Term energies of p² and p⁴: do not confuse F² with F₂

CONVENTIONS

E is the Coulomb repulsion energy within one p shell. Premises: a single configuration, one normalised radial function P(r) for all its electrons, no spin–orbit coupling. Superscripts on F are indices, not powers:

F^k = (e²/4πε₀) ∫₀^∞ ∫₀^∞ [r_<^k / r_>^(k+1)] P(r)² P(s)² dr ds

Here r_< and r_> are the smaller and larger of r and s. The reduced integrals are F₀ = F⁰ and F₂ = F²/25.

The example is a model 2p⁴ shell with P(r)² = (4/3) ζ⁵ r⁴ e^(−2ζr) and an assumed ζ = 4.2 Å⁻¹. It has F⁰ = 22.0 eV and F² = 10.6 eV.

WRONG ATTEMPT (do not use)

"For p electrons J(1,0) = F⁰ − 2F² and K(1,0) = 3F², and likewise for the other pairs. Summing over pairs in p⁴ gives

E(³P) = 6F⁰ − 15F²
E(¹D) = 6F⁰ − 9F²
E(¹S) = 6F⁰

so E(¹D) − E(³P) = 6F² = 63.8 eV and E(¹S) − E(¹D) = 9F² = 95.7 eV." Both intervals are wrong.

SYMPTOM

The attempt gives E(³P) = −27.6 eV. Repulsion is positive at every separation, so its expectation value cannot be negative. The interval ratio does not expose the slip: 9F²/6F² = 3/2, and a common factor cancels.

FAULTY LINE

"J(1,0) = F⁰ − 2F²". The angular factors are

c^k(m,m′) = √(4π/(2k+1)) ∫ Y₁ₘ* Y_(k,m−m′) Y₁ₘ′ dΩ
J(m,m′) = Σ_k c^k(m,m) c^k(m′,m′) F^k
K(m,m′) = Σ_k [c^k(m,m′)]² F^k, with k = 0, 2

Since c²(1,1) = −1/5 and c²(0,0) = 2/5, the line must read J(1,0) = F⁰ − 2F²/25 = F₀ − 2F₂.

MENDED DERIVATION

The same integrals give

J(1,1) = J(−1,−1) = J(1,−1) = F₀ + F₂
J(±1,0) = F₀ − 2F₂
J(0,0) = F₀ + 4F₂
K(±1,0) = 3F₂
K(1,−1) = 6F₂

A determinant's energy is the sum of J over all pairs, minus K for each pair with parallel spins.

p²:
• |1↑ 0↑| is alone at M_L = 1, M_S = 1: E(³P) = F₀ − 5F₂.
• |1↑ 1↓| is alone at M_L = 2, M_S = 0: E(¹D) = F₀ + F₂.
• At M_L = M_S = 0 there are three determinants, and each term occurs once. Their diagonal energies sum to 3F₀ + 6F₂. The trace is unchanged by diagonalisation, so subtracting ³P and ¹D leaves E(¹S) = F₀ + 10F₂.

p⁴:
• |1↑ 0↑ −1↑ 1↓| gives E(³P) = 6F₀ − 15F₂.
• |1↑ 1↓ 0↑ 0↓| gives E(¹D) = 6F₀ − 9F₂.
• The three determinants at M_L = M_S = 0 sum to 18F₀ − 24F₂, so E(¹S) = 6F₀.

Both shells therefore have

E(¹D) − E(³P) = 6F₂
E(¹S) − E(¹D) = 9F₂
[E(¹S) − E(¹D)] / [E(¹D) − E(³P)] = 3/2

F₂ is positive because its integrand is, and it cancels. Under the stated premises the ratio does not depend on P(r).

SIZE OF THE ERROR

For the model 2p⁴ shell:

Interval | wrong (eV) | right (eV) | excess (eV)
¹D − ³P | 63.8 | 2.55 | 61.2
¹S − ¹D | 95.7 | 3.83 | 91.9

Each wrong interval is 25 times the right one. The mended E(³P) is 125 eV, positive as required.

The wrong ³P energy of p⁴ falls steeply and turns negative beyond F²/F⁰ = 0.4, while the mended term energies stay close together and positive. The plot shows E/F⁰ against F²/F⁰ for both versions, with the model shell marked at F²/F⁰ = 0.484; E(¹S) = 6F⁰ is the same in both.

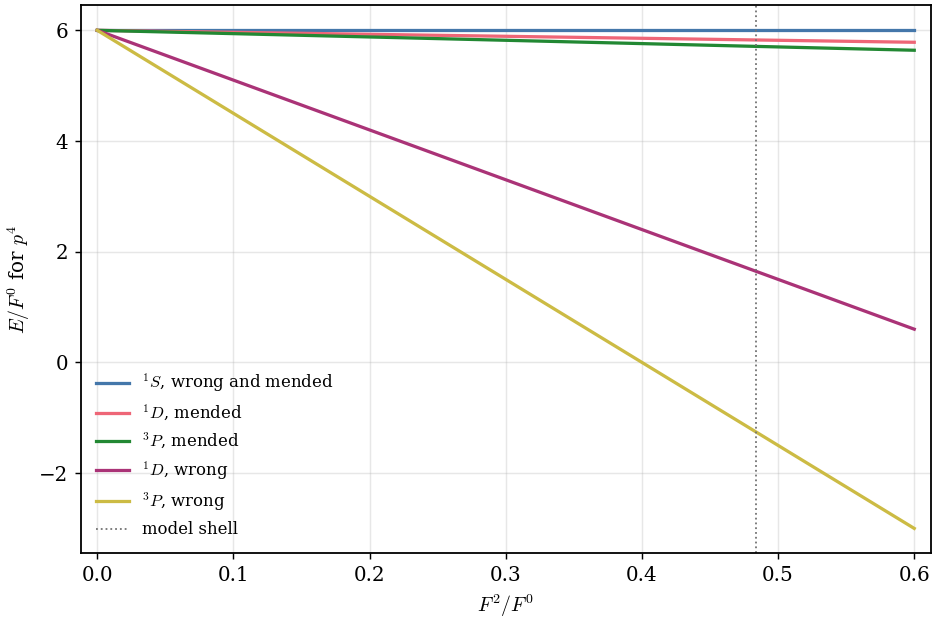

